FLUORINE MEMORY AFTER A FINITE EXPOSURE

STUDENT: A sprayed yttria coating on a chamber wall takes up HF for a time tₑ, and then the chamber is purged. During the exposure the surface sits at the same concentration C₀, however long it lasts. Why should the HF flux during the purge depend on tₑ?

LECTURER: Because tₑ sets how deep the HF has gone, and the purge draws on that depth. To turn this into a formula we need premises.

1. The coating is uniform and fills the half-space x > 0. The gas is at x < 0. We shall replace the half-space by a finite layer later.
2. C is the number of reversibly held HF molecules per unit volume of coating. Their flux in the +x direction is −D ∂C/∂x, with the same constant D in both stages. No HF is produced or permanently consumed inside the coating.
3. The coating starts empty.
4. The surface concentration is C₀ during the exposure and zero during the purge.

We use two clocks. τ runs from the start of the exposure, t from its end, so τ = t + tₑ during the purge. The outgassing flux J is positive when HF leaves the coating. Leaving means moving towards −x, so

J = +D ∂C/∂x at x = 0.

STUDENT: I object to premise 2. The coating is porous, and HF can stick to the pore walls. How can one constant D describe that?

LECTURER: It can if sticking is fast, reversible and proportional to the amount in the pores. Let p be the number of molecules moving in the pores per unit volume of coating, and let Kp be the number adsorbed, with K constant. Then C = (1 + K)p. If the moving molecules carry a flux −Dₚ ∂p/∂x, with Dₚ constant, this equals

−[Dₚ/(1 + K)] ∂C/∂x.

So premise 2 holds with D = Dₚ/(1 + K), and C counts both kinds of molecule. HF that is permanently bound as a fluoride lies outside the premises.

STUDENT: Accepted. What equation does C obey?

LECTURER: Conservation says that C changes at the rate at which the flux converges. With premise 2 this gives

∂C/∂τ = D ∂²C/∂x².

We first solve the exposure. Neither the half-space nor the step at the surface supplies a length, so we try a profile that depends on x and τ through one dimensionless variable:

C = C₀ f(η), η = x/(2√(Dτ)).

Since ∂η/∂τ = −η/(2τ) and ∂η/∂x = 1/(2√(Dτ)), the two sides become

∂C/∂τ = −C₀ η f′/(2τ),
D ∂²C/∂x² = C₀ f″/(4τ).

Equating them gives f″ + 2η f′ = 0, hence f′ = A exp(−η²) with a constant A.

The surface is at η = 0, so f(0) = 1. An empty coating at τ → 0 with x > 0 means η → ∞, so f(∞) = 0. The integral of exp(−η²) from 0 to ∞ is √π/2, so 1 + A√π/2 = 0 and A = −2/√π. Therefore

C = C₀ erfc[x/(2√(Dτ))], 0 < τ ≤ tₑ.

STUDENT: You guessed the form. How do you know that there is no other solution?

LECTURER: By the uniqueness theorem for the diffusion equation on a half-line: a bounded solution is fixed by its initial and boundary values, even with a jump at the corner x = 0, τ = 0. Our function is bounded and has the required values, so it is the solution.

Its slope at the surface is −C₀/√(πDτ). The flux into the coating is therefore C₀√(D/(πτ)), and the uptake per unit area over the exposure is its time integral:

M = 2C₀√(Dtₑ/π).

STUDENT: Now the purge. The starting profile is an error function instead of an empty coating. Do we have to start again?

LECTURER: No, because the equation is linear. Imagine that the first step, +C₀, continues for ever. At the end of the exposure add a second step, −C₀. For t > 0 the surface values add to zero. The proposed solution is

C = C₀ {erfc[x/(2√(D(t + tₑ)))] − erfc[x/(2√(Dt))]}.

STUDENT: A concentration of −C₀ has no physical meaning.

LECTURER: The second term is a mathematical component, and the concentration is the sum. Since t + tₑ > t, the first argument is smaller than the second for x > 0. The function erfc decreases, so the sum is positive there.

Now check the sum against the premises. Each term solves the diffusion equation, so the sum does. At x = 0 both terms equal C₀ and cancel. As t → 0 with x > 0, the second term vanishes and the first becomes the profile left by the exposure. The sum is bounded, so the same uniqueness theorem makes it the solution for the purge.

STUDENT: Then the flux is one derivative away. Let me do it. The derivative of erfc(η) is −(2/√π)exp(−η²), so at x = 0

∂C/∂x = C₀ [−1/√(πD(t + tₑ)) + 1/√(πDt)].

Multiplying by D gives

J = C₀√(D/π) [t^(−1/2) − (t + tₑ)^(−1/2)].

LECTURER: That is the result. The first term is the outflow from a half-space filled uniformly to C₀. The second subtracts what is missing because the exposure was finite.

STUDENT: But J is infinite at t = 0. How can a coating with a finite uptake M do that?

LECTURER: Premise 4 drops the surface value to zero instantly, which makes the initial gradient infinite. The amount released remains finite. Integrating J from 0 to t gives

R(t) = 2C₀√(D/π) [√t + √tₑ − √(t + tₑ)].

This goes to zero as t → 0. For late times use

√(t + tₑ) − √t = tₑ/[√(t + tₑ) + √t],

which goes to zero as t → ∞. Hence R(∞) = 2C₀√(Dtₑ/π) = M. All the reversibly held HF eventually comes out.

STUDENT: So if I purge for as long as I exposed, is the coating clean?

LECTURER: Work out the fraction still held:

q(t) = 1 − R(t)/M = √(1 + t/tₑ) − √(t/tₑ).

At t = tₑ this is √2 − 1 = 0.414. That much of the uptake is still inside. During the exposure HF moved inwards from the surface. During the purge some of it continues inwards, because the profile has a maximum inside the coating and its slope is negative beyond that maximum.

STUDENT: Where does the maximum come from?

LECTURER: C is zero at x = 0, positive for x > 0, and tends to zero at large x. A continuous function with these properties has a maximum at some positive x. Setting ∂C/∂x = 0 gives

exp{−x²/[4D(t + tₑ)]}/√(t + tₑ) = exp[−x²/(4Dt)]/√t,

and taking logarithms gives one positive solution,

x² = 2D [t(t + tₑ)/tₑ] ln(1 + tₑ/t).

HF on the gas side of this depth moves out; HF beyond it moves further in.

STUDENT: I would like a simpler formula for J. Can I drop the second term when t is small?

LECTURER: Yes, and we can say how small. Let Jₑₐᵣₗᵧ = C₀√(D/(πt)). Then

J/Jₑₐᵣₗᵧ = 1 − √[t/(t + tₑ)].

The ratio goes to 1 as t/tₑ → 0, so J starts as t^(−1/2). If the relative error may be at most ε, with 0 < ε < 1, we need t/(t + tₑ) ≤ ε², or

t ≤ ε²tₑ/(1 − ε²).

For ε = 1/10 this means t ≤ tₑ/99.

STUDENT: That is a short time. And when t is large, the two terms nearly cancel. Does the flux then become zero?

LECTURER: It becomes small, but the difference survives. Put s = tₑ/t and take t^(−1/2) out of the bracket:

J = C₀√(D/(πt)) [1 − (1 + s)^(−1/2)].

For small s, the binomial expansion gives 1 − (1 + s)^(−1/2) = s/2 − 3s²/8 + …. The leading term yields

Jₗₐₜₑ = C₀tₑ√(D/π)/(2t^(3/2)), for t ≫ tₑ.

The power has changed from −1/2 to −3/2.

STUDENT: "Much greater" is vague. Can you bound the error here as well?

LECTURER: Yes. Multiplying numerator and denominator by 1 + √(1 + s) gives

J/Jₗₐₜₑ = 2[1 − (1 + s)^(−1/2)]/s = 2/[1 + s + √(1 + s)].

For s > 0 the denominator exceeds 2, so the ratio is below 1: the late law overestimates the flux. The same ratio is the mean of (1 + v)^(−3/2) over v from 0 to s. That function is convex and lies on or above its tangent 1 − 3v/2. Taking the mean of the tangent gives

1 − 3tₑ/(4t) ≤ J/Jₗₐₜₑ < 1.

An error of at most 1/10 is therefore guaranteed for t ≥ 15tₑ/2.

STUDENT: Where does one law hand over to the other?

LECTURER: The two laws cross where t^(−1/2) = tₑ/(2t^(3/2)), which is t = tₑ/2. There the true flux is 1 − 1/√3 = 0.423 of their common value. So the crossing marks the change of power, but neither law gives an accurate flux there.

STUDENT: You still owe me the finite thickness. A real coating ends at a substrate.

LECTURER: Let the coating end at x = L, on a substrate that HF cannot enter. Then ∂C/∂x = 0 at x = L. For the exposure step we add image terms:

C = C₀ Σ (−1)ⁿ {erfc[(2nL + x)/(2√(Dτ))] + erfc[(2(n + 1)L − x)/(2√(Dτ))]}, n = 0, 1, 2, ….

Every term solves the diffusion equation and vanishes inside the layer as τ → 0. At x = 0 the sum telescopes to C₀. At x = L the slopes of the two terms in each brace cancel. So all conditions are met. The slope at x = 0 gives the flux into the layer:

F(τ) = C₀√(D/(πτ)) [1 − 2exp(−L²/(Dτ)) + 2exp(−4L²/(Dτ)) − …].

Superposition works as before, so the layer outgasses at F(t) − F(t + tₑ).

STUDENT: And how far is that from the half-space result?

LECTURER: Write F(τ) = C₀√(D/(πτ)) − g(τ). The series for g alternates and its terms shrink, so g lies between zero and its first term,

b(τ) = 2C₀√(D/(πτ)) exp(−L²/(Dτ)).

The layer's flux minus the half-space flux is g(t + tₑ) − g(t). The logarithmic derivative of b is −1/(2τ) + L²/(Dτ²), which is positive for τ < 2L²/D. If t + tₑ < 2L²/D, both g values therefore lie between zero and b(t + tₑ), and so

|difference in flux| < b(t + tₑ).

"Thick" now has a test: b(t + tₑ) must be small compared with J.

STUDENT: Then let us use it. How long must I purge before the wall is quiet?

LECTURER: Take a model coating with an assumed diffusivity D = 10⁻⁹ cm²/s and an assumed surface concentration C₀ = 10¹⁸ cm⁻³. The exercise gives an exposure tₑ = 3600 s, a thickness L = 0.2 mm and a target flux J* = 3 × 10¹⁰ cm⁻² s⁻¹. The uptake is M = 2.14 × 10¹⁵ cm⁻².

Let z = t/tₑ. Setting J = J* gives

z^(−1/2) − (z + 1)^(−1/2) = γ, γ = (J*/C₀)√(πtₑ/D) = 0.101.

The left side has the derivative −[z^(−3/2) − (z + 1)^(−3/2)]/2, which is negative. It falls from infinity to zero, so there is one root. Numerically, z = 2.44, and the purge time is t = 8790 s.

STUDENT: What would the simple laws have told me?

LECTURER: Solving each of them for the time gives

early law: t = DC₀²/(πJ*²) = 3.54 × 10⁵ s,
late law: t = [C₀tₑ√(D/π)/(2J*)]^(2/3) = 1.05 × 10⁴ s.

Both laws overestimate J, so both overestimate the purge time. The early law treats the wall as if it had been loaded to C₀ at every depth, and here it gives the longer of the two times.

The purge time t runs along the horizontal axis of the figure, which compares the half-space flux J with both laws for D = 10⁻⁹ cm²/s, C₀ = 10¹⁸ cm⁻³ and tₑ = 3600 s. The time t = tₑ/2 marks where the two laws cross; the full curve passes below that crossing, bends from the early law to the late one, and reaches the target J* before either of them.

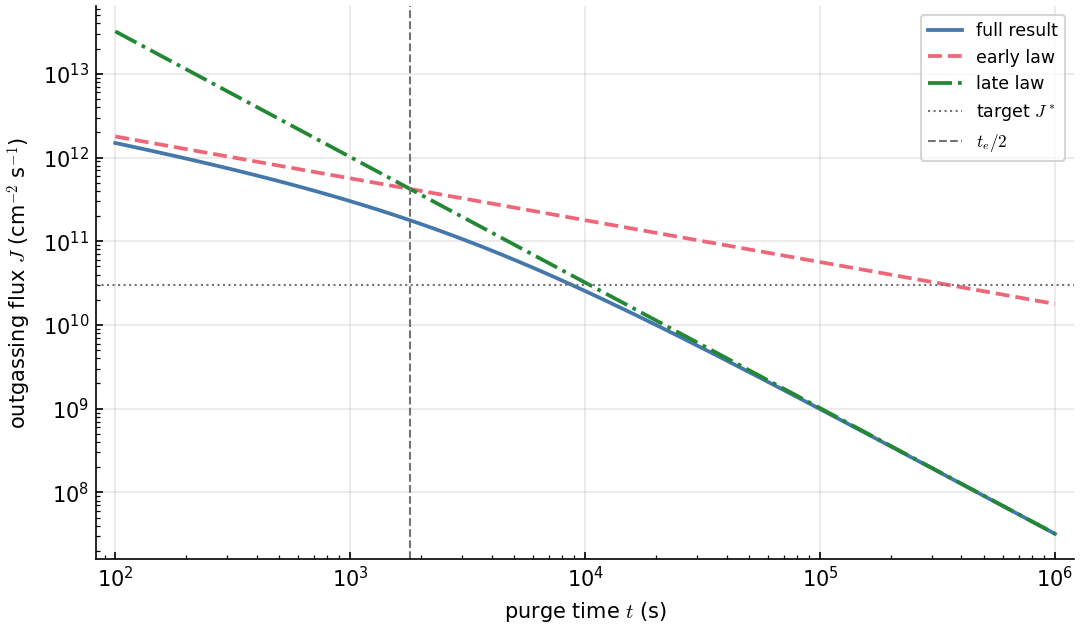

STUDENT: Is the layer thick enough for the half-space formula?

LECTURER: At the end of this purge t + tₑ is below 2L²/D, so the bound applies. It gives b(t + tₑ)/J* = 1.0 × 10⁻¹³. The substrate changes the model's flux by less than that fraction.

STUDENT: So when the flux reaches the target, the coating has let go of its HF?

LECTURER: Use q(t). The fraction still held is 0.293, or 6.26 × 10¹⁴ molecules per cm². The flux reports the slope of C at the surface, while the memory is the whole profile beneath it. In this model the wall meets the flux target with that stored HF still inside.